# Class A load line with a knee, reduced to four phases

**Circuit and conventions.** I model the output of a GaAs HBT handset cell by its terminal limits. The collector current $i$, counted positive into the device, obeys $0\le i\le I_{\max}$. The collector–emitter voltage obeys $v\ge V_k$, with a knee voltage $V_k$ independent of current and $V_k<V_{dd}$. The voltage may rise to $2V_{dd}-V_k$.

A lossless choke feeds the collector from $V_{dd}$ and carries a constant current. A capacitor that is a short circuit at the signal frequency connects the collector to a resistive load $R$, whose other end is grounded. Efficiency means load power divided by collector supply power; I leave the base drive out.

For a sinusoidal drive with phase $\theta$,

$$i=I_q+I_1\cos\theta,\qquad v=V_{dd}-V_1\cos\theta,\qquad V_1=RI_1 .$$

The amplitudes $I_1,V_1$ are peak values, and $I_q$ is the quiescent current.

**The four-phase model.** I keep the phases $\theta=0,\ \pi/2,\ \pi,\ 3\pi/2$ and give them equal weight. An evenly spaced set that contains both current extremes, $\theta=0$ and $\theta=\pi$, has an even number of points. Two points give $\langle\cos^2\theta\rangle=1$, whereas a sinusoid has $1/2$. Four points give

$$\langle\cos\theta\rangle_4=\frac{1+0-1+0}{4}=0,\qquad \langle\cos^2\theta\rangle_4=\frac{1+0+1+0}{4}=\frac12 .$$

So four is the smallest such set with the right mean square.

I now use the full swing on both axes. The current runs from $0$ to $I_{\max}$, so $I_q=I_1=I_{\max}/2$. The voltage runs from $V_k$ to $2V_{dd}-V_k$, so $V_1=V_{dd}-V_k$. The load that joins the two swings is

$$R_{\rm opt}=\frac{V_1}{I_1}=\frac{2(V_{dd}-V_k)}{I_{\max}} .$$

The load receives $(v-V_{dd})^2/R_{\rm opt}$ at each phase. Its average is

$$P_{\rm out}=\frac{2(V_{dd}-V_k)^2}{4R_{\rm opt}}=\frac{I_{\max}(V_{dd}-V_k)}{4}.$$

The supply delivers $P_{dc}=V_{dd}I_{\max}/2$, hence

$$\eta=\frac{P_{\rm out}}{P_{dc}}=\frac12\left(1-\frac{V_k}{V_{dd}}\right).$$

The device dissipation gives an independent check:

$$\langle vi\rangle_4=\frac{V_kI_{\max}+V_{dd}I_{\max}/2+0+V_{dd}I_{\max}/2}{4}=\frac{I_{\max}(V_{dd}+V_k)}{4}.$$

Adding $P_{\rm out}$ returns $P_{dc}$.

**Numbers.** The supply is 3.4 V. I assume a knee of 0.4 V and a current limit of 0.6 A, so the results below belong to this model cell.

| $\theta$ | $i$ (A) | $v$ (V) | device power $vi$ (W) | load power (W) |
|---|---:|---:|---:|---:|
| $0$ | 0.6 | 0.4 | 0.240 | 0.900 |
| $\pi/2$ | 0.300 | 3.4 | 1.02 | 0 |
| $\pi$ | 0 | 6.40 | 0 | 0.900 |
| $3\pi/2$ | 0.300 | 3.4 | 1.02 | 0 |

The load resistance is 10 Ω. Averaging the last two columns gives 0.570 W in the device and 0.450 W in the load. Their sum is the supply power, 1.02 W, and the efficiency is 44.1 %.

**Comparison with the general statement.** Over the continuous cycle, $\langle\cos\theta\rangle=0$ and $\langle\cos^2\theta\rangle=1/2$, the same values as in the four-phase set. Supply power, load power and device dissipation are polynomials of degree at most two in $\cos\theta$. The four-phase averages therefore equal the continuous ones term by term.

It remains to show that this load and bias are optimal. For any $R$ and $I_q$ that keep the waveforms sinusoidal and within the limits,

$$V_1\le V_{dd}-V_k,\qquad I_1\le\min(I_q,\,I_{\max}-I_q)\le\frac{I_{\max}}2 .$$

Since $P=V_1I_1/2$, the power cannot exceed $I_{\max}(V_{dd}-V_k)/4$. Equality requires both full swings, which fixes $I_q=I_{\max}/2$ and $R=R_{\rm opt}$. The efficiency is $V_1I_1/(2V_{dd}I_q)$. Because $I_1\le I_q$, it cannot exceed $(1-V_k/V_{dd})/2$, and the same operating point reaches this bound.

**A load chosen without the knee.** Suppose I set $R=2V_{dd}/I_{\max}$, which is 11.3 Ω here, and keep $I_q=I_{\max}/2$. This load exceeds $R_{\rm opt}$, so the voltage reaches the knee before the current swing is full. At that point $V_1=V_{dd}-V_k$, and

$$P=\frac{(V_{dd}-V_k)^2}{2R}=P_{\rm out}\left(1-\frac{V_k}{V_{dd}}\right),\qquad \eta_z=\frac12\left(1-\frac{V_k}{V_{dd}}\right)^2 .$$

The model cell then delivers 0.397 W at 38.9 % efficiency. The knee enters once through the available voltage swing and a second time through the unused current swing. Choosing $R_{\rm opt}$ removes the second factor.

With the knee at 0.4 V the largest unclipped load power peaks at $R_{\rm opt}$, whereas with $V_k=0$ it peaks at the higher load $2V_{dd}/I_{\max}$; both curves are plotted against $R$ for $V_{dd}$ = 3.4 V, $I_{\max}$ = 0.6 A and $I_q=I_{\max}/2$. They coincide up to $R_{\rm opt}$, where the current swing sets the limit, and separate above it, where the knee limits the voltage swing.

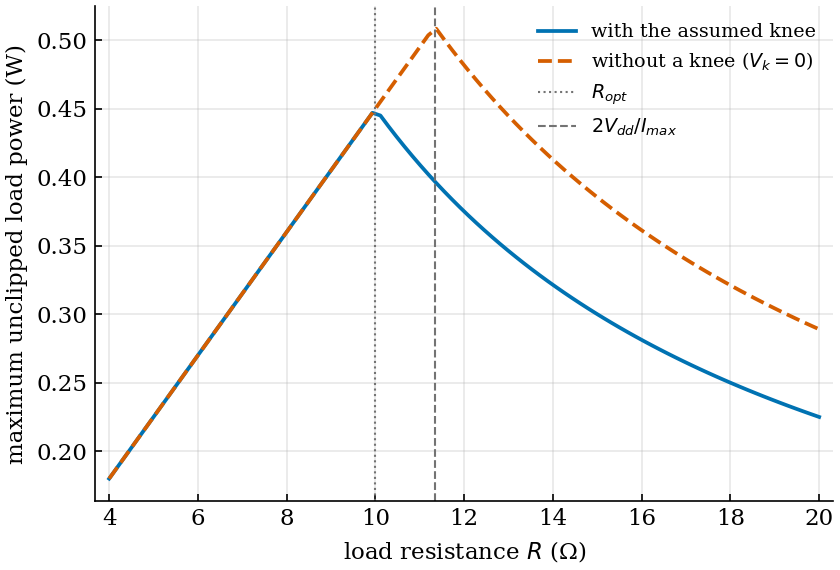

